Dear colleague,

The excess nickel in your wafer has two destinations, the precipitates in the bulk and the damaged layers at the faces. Their final shares depend on one ratio, the half-thickness of the wafer divided by the bulk capture length. With $W$ the thickness and $\ell$ the capture length, the share of the faces is

$$f=\frac{\tanh u}{u},\qquad u=\frac{W}{2\ell}.$$

Below I derive this from stated premises, express $\ell$ through the precipitates, and work out one wafer.

## Premises and conventions

The coordinate $x$ runs through the thickness, from $-W/2$ to $W/2$, with the midplane at $x=0$. Concentrations vary along $x$ and are uniform in the plane of the wafer. The temperature is held constant, so the nickel solubility $c_s$ and the diffusion coefficient $D$ are constants.

Let $c(x,t)$ be the dissolved nickel concentration, averaged over a region that holds many precipitates. The quantity that relaxes is the excess

$$E(x,t)=c(x,t)-c_s .$$

The premises are these:

1. The initial excess is uniform: $E(x,0)=E_0>0$.
2. Both damaged layers are perfect sinks. They hold the dissolved nickel next to them at solubility, so $E(\pm W/2,t)=0$ for $t>0$. They are thin, and $W$ is the distance between them.
3. The bulk precipitates are equal spheres of capture radius $r$, with uniform number density $n$. Each holds the dissolved nickel at its surface at solubility.
4. The spheres are small and far apart, so the field around each is the steady field of an isolated sphere. Their radius stays fixed during the hold.
5. Captured nickel stays captured.

The fraction $f$ refers to the excess. The dissolved amount $c_sW$ per unit area remains in solution and is counted in neither share.

## From precipitates to a capture length

Let $\rho$ be the distance from the centre of one sphere, and let $E$ be the mean excess in its neighbourhood. The steady excess $e(\rho)$ around the sphere obeys

$$\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{de}{d\rho}\right)=0,\qquad e(r)=0,\qquad e(\infty)=E .$$

Two integrations give $e=A+B/\rho$, and the two conditions fix $A=E$ and $B=-rE$:

$$e(\rho)=E\left(1-\frac{r}{\rho}\right).$$

The number of atoms that flow inward per unit time through a sphere of radius $\rho$ is

$$4\pi\rho^2D\,\frac{de}{d\rho}=4\pi DrE .$$

It doesn't depend on $\rho$, as a steady flow requires. With $n$ spheres per unit volume, the bulk loses $4\pi nrD\,E$ atoms per unit volume and time. This defines a capture time $\tau$ and a capture length $\ell$:

$$\frac1\tau=4\pi nrD,\qquad \ell=\sqrt{D\tau}=\frac{1}{\sqrt{4\pi nr}} .$$

The diffusion coefficient cancels from $\ell$, because it speeds up the supply to the precipitates and the supply to the faces by the same factor.

Diffusion through the thickness and loss to the precipitates together give

$$\frac{\partial E}{\partial t}=D\frac{\partial^2E}{\partial x^2}-\frac{E}{\tau}.$$

By the maximum principle for this equation, a non-negative start and zero values at the faces keep $E\ge0$. Net transfer therefore runs from solution to sink throughout, in agreement with premise 5.

## A weight that counts the surface capture

The total flow out through both faces, per unit area of wafer, is

$$J(t)=-D\left.\frac{\partial E}{\partial x}\right|_{W/2}+D\left.\frac{\partial E}{\partial x}\right|_{-W/2}.$$

We need its time integral. A suitable weight function gives it without solving for $E(x,t)$. Choose $h(x)$ such that

$$\ell^2h''=h,\qquad h(\pm W/2)=1 .$$

The even solution of the differential equation is a multiple of $\cosh(x/\ell)$, and the value at the faces fixes the factor:

$$h(x)=\frac{\cosh(x/\ell)}{\cosh(W/2\ell)} .$$

Multiply the diffusion equation by $h$ and integrate over the thickness:

$$\frac{d}{dt}\int_{-W/2}^{W/2}hE\,dx=\int_{-W/2}^{W/2}h\left(D\frac{\partial^2E}{\partial x^2}-\frac E\tau\right)dx .$$

Two integrations by parts move the derivatives onto $h$:

$$\int_{-W/2}^{W/2}h\frac{\partial^2E}{\partial x^2}dx=\left[h\frac{\partial E}{\partial x}-h'E\right]_{-W/2}^{W/2}+\int_{-W/2}^{W/2}h''E\,dx .$$

At the faces $E=0$ and $h=1$, so the bracket, multiplied by $D$, equals $-J$. The remaining integrals combine to

$$\int_{-W/2}^{W/2}E\left(Dh''-\frac h\tau\right)dx=0,$$

because $Dh''=Dh/\ell^2=h/\tau$. What is left is

$$\frac{d}{dt}\int_{-W/2}^{W/2}hE\,dx=-J(t).$$

The initial profile jumps at the faces, so this step is taken from a small positive time onward, where $E$ is smooth. As that time tends to zero, the weighted integral tends to its initial value, since $E$ stays between 0 and $E_0$. The amount captured by both faces up to time $t$ is therefore

$$S(t)=\int_{-W/2}^{W/2}h(x)\left[E_0-E(x,t)\right]dx .$$

## The final fraction

Let $M(t)=\int E\,dx$ be the excess still in solution per unit area. Integrating the diffusion equation with weight 1 gives

$$\frac{dM}{dt}=-J-\frac M\tau\le-\frac M\tau ,$$

because $E\ge0$ inside and $E=0$ at the faces make $J\ge0$. Hence $M(t)\le M(0)e^{-t/\tau}$, which tends to zero. Since $0<h\le1$, the part of $S$ that contains $E(x,t)$ vanishes as well. The final surface capture is

$$S(\infty)=E_0\int_{-W/2}^{W/2}\frac{\cosh(x/\ell)}{\cosh(W/2\ell)}\,dx
=E_0\,\frac{2\ell\sinh(W/2\ell)}{\cosh(W/2\ell)}=2\ell E_0\tanh\frac{W}{2\ell}.$$

Division by the initial excess $E_0W$ gives

$$\boxed{\,f=\frac{S(\infty)}{E_0W}=\frac{\tanh(W/2\ell)}{W/2\ell}\,}$$

and the precipitates receive the fraction $1-f$. In terms of the precipitates, the argument is

$$u=\frac{W}{2\ell}=W\sqrt{\pi nr}.$$

The weight has a direct meaning. The same steps hold for a non-uniform initial excess, with $E_0$ replaced by $E(x,0)$ under the integral. Nickel that starts at depth $x$ thus ends at a face with probability $h(x)$. This probability is 1 at the faces and falls to $1/\cosh u$ at the midplane.

## What the formula says about your wafer

**Few precipitates.** For small $u$, $\tanh u=u-u^3/3+\dots$, so the bulk share starts as

$$1-f\simeq\frac{u^2}{3}=\frac{\pi nrW^2}{3}.$$

It is proportional to the precipitate density and to the square of the thickness.

**Many precipitates.** For large $u$, $\tanh u\to1$ and $f\to2\ell/W$. Each face then collects the equivalent of a layer of depth $\ell$.

**In between.** Put $x=sW/2$, so that $h=\cosh(su)/\cosh u$. At fixed $s$ with $|s|<1$,

$$\frac{\partial\ln h}{\partial u}=s\tanh(su)-\tanh u<0 .$$

The mean of $h$ over the thickness is $f$, so $f$ falls steadily as $u$ grows. A desired surface share therefore fixes one value of $u$, and with it the density $n=u^2/(\pi rW^2)$.

**One damaged face.** Suppose the second face reflects nickel instead of capturing it. By mirror symmetry, this wafer is one half of a wafer of thickness $2W$ with two sinks. Its surface share is

$$f_1=\frac{\tanh 2u}{2u}.$$

## How the excess decays, and where it lands

The time course provides a second route to $f$ and tells you how long to hold the wafer. The even eigenfunctions of $d^2/dx^2$ that vanish at both faces are, up to a constant factor, $\cos q_mx$ with $q_m=(2m+1)\pi/W$ and $m=0,1,2,\dots$. The expansion coefficients of the uniform start are

$$b_m=\frac2W\int_{-W/2}^{W/2}E_0\cos q_mx\,dx=\frac{4E_0(-1)^m}{(2m+1)\pi},$$

and each mode decays at its own rate:

$$E(x,t)=\sum_{m=0}^{\infty}b_m\cos(q_mx)\,e^{-k_mt},\qquad k_m=\frac1\tau+Dq_m^2 .$$

Integrating over $x$ gives the fraction still in solution:

$$\frac{M(t)}{E_0W}=\sum_{m=0}^{\infty}w_me^{-k_mt},\qquad w_m=\frac{8}{(2m+1)^2\pi^2}.$$

The weights $w_m$ sum to 1 and $k_0$ is the smallest rate, so

$$\frac{M(t)}{E_0W}\le e^{-k_0t}.$$

Within mode $m$, the faces take the share $Dq_m^2/k_m$. Using $\ell^2q_m^2=(2m+1)^2\pi^2/4u^2$ and summing with the weights gives

$$f=\sum_{m=0}^{\infty}w_m\frac{Dq_m^2}{k_m}=\sum_{m=0}^{\infty}\frac{8}{(2m+1)^2\pi^2+4u^2}=\frac{\tanh u}{u},$$

where the last step is the partial-fraction series of the hyperbolic tangent. The two routes agree.

The slowest mode by itself would give the share

$$s_0=\frac{\pi^2}{\pi^2+4u^2}.$$

The share of a mode rises with $m$, so $f>s_0$. If you took the split from the late decay alone, you would underestimate the surface capture. The early flow from the layers next to the faces belongs to the higher modes.

The density of nickel finally captured by precipitates at depth $x$ is $B(x)=\tau^{-1}\int_0^\infty E\,dt$. Integrating the series term by term is justified, because the terms of the result decrease as $m^{-3}$:

$$B(x)=\sum_{m=0}^{\infty}\frac{b_m\cos q_mx}{1+\ell^2q_m^2}.$$

Applying $1-\ell^2d^2/dx^2$ to a mode multiplies it by $1+\ell^2q_m^2$. The sum is therefore the solution of $B-\ell^2B''=E_0$ with $B=0$ at the faces, which is

$$B(x)=E_0\left[1-h(x)\right].$$

The precipitates at the midplane fill most, with $E_0(1-1/\cosh u)/n$ atoms each.

## One wafer in numbers

Take a model silicon wafer with nickel, lightly precipitated and damaged on both faces. The thickness and the hold time are given. The other entries are assumed parameters of the model, so the results below belong to the model.

| Quantity | Value | Status |
|---|---|---|
| thickness $W$ | 725 µm | given |
| hold time | 600 s | given |
| precipitate density $n$ | 10⁷ cm⁻³ | assumed |
| capture radius $r$ | 50 nm | assumed |
| initial excess $E_0$ | 10¹³ cm⁻³ | assumed |
| diffusion coefficient $D$ | 10⁻⁵ cm²/s | assumed |
| volume added per captured atom | 0.04 nm³ | assumed |

The capture length is

$$\ell=\frac{1}{\sqrt{4\pi nr}},$$

which gives 399 µm, and hence $u=W/2\ell$ = 0.909. The surface share is

$$f=\frac{\tanh u}{u},$$

which gives **79.3 %**. The precipitates take the remaining 20.7 %.

By symmetry, each face collects $fE_0W/2$, or 2.87 × 10¹¹ nickel atoms per cm². The bulk precipitates together collect 1.50 × 10¹¹ per cm² of wafer.

Three checks tie this result to the premises:

- **Hold time.** The slowest rate $k_0$ is 0.0251 s⁻¹. At the end of the hold, at most a fraction 3.0 × 10⁻⁷ of the excess is still in solution, so the final shares apply.
- **Isolated spheres.** The radius of the volume that belongs to one precipitate, $(3/4\pi n)^{1/3}$, is 28.8 µm. It is larger than $r$ and smaller than $\ell$, as premise 4 and the averaged concentration require.
- **Fixed radius.** A precipitate at the midplane captures 3.07 × 10⁵ atoms. With the assumed volume per atom, its radius grows by 0.77 %.

The late decay alone would have suggested a surface share of 74.9 %. If one face were reflecting, the surface share would drop to 52.2 %. With both faces damaged, an equal split between faces and precipitates needs $u$ = 1.92, which at the same capture radius means a precipitate density of 4.44 × 10⁷ cm⁻³.

All three surface shares fall as the precipitates become denser. The figure shows $f$, $f_1$ and the late-decay estimate $s_0$ against the density $n$, with the thickness held at 725 µm and the capture radius at 50 nm. At the density of the model wafer, $f$ and $s_0$ are still well above the equal split, while $f_1$ has almost reached it.

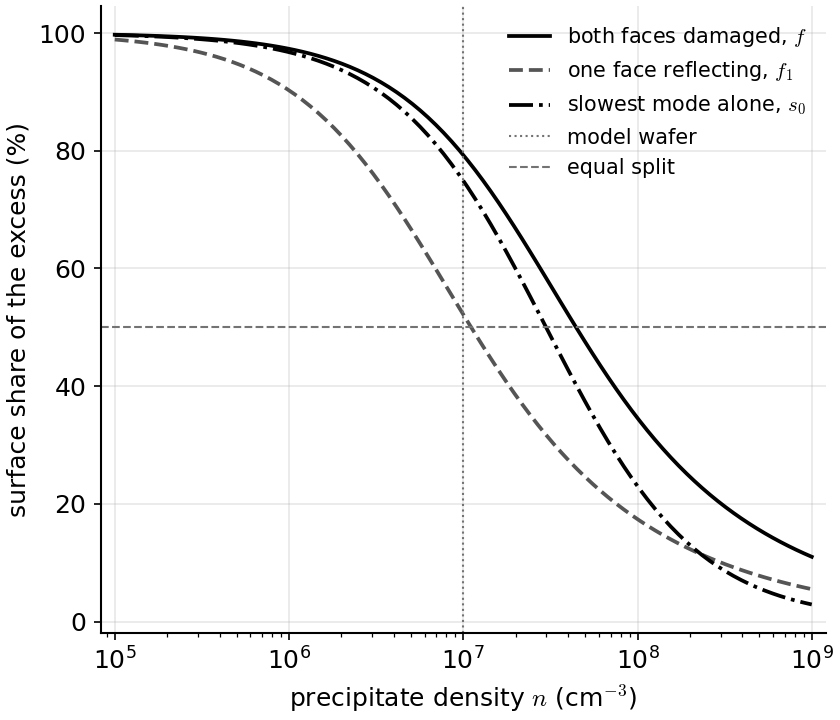

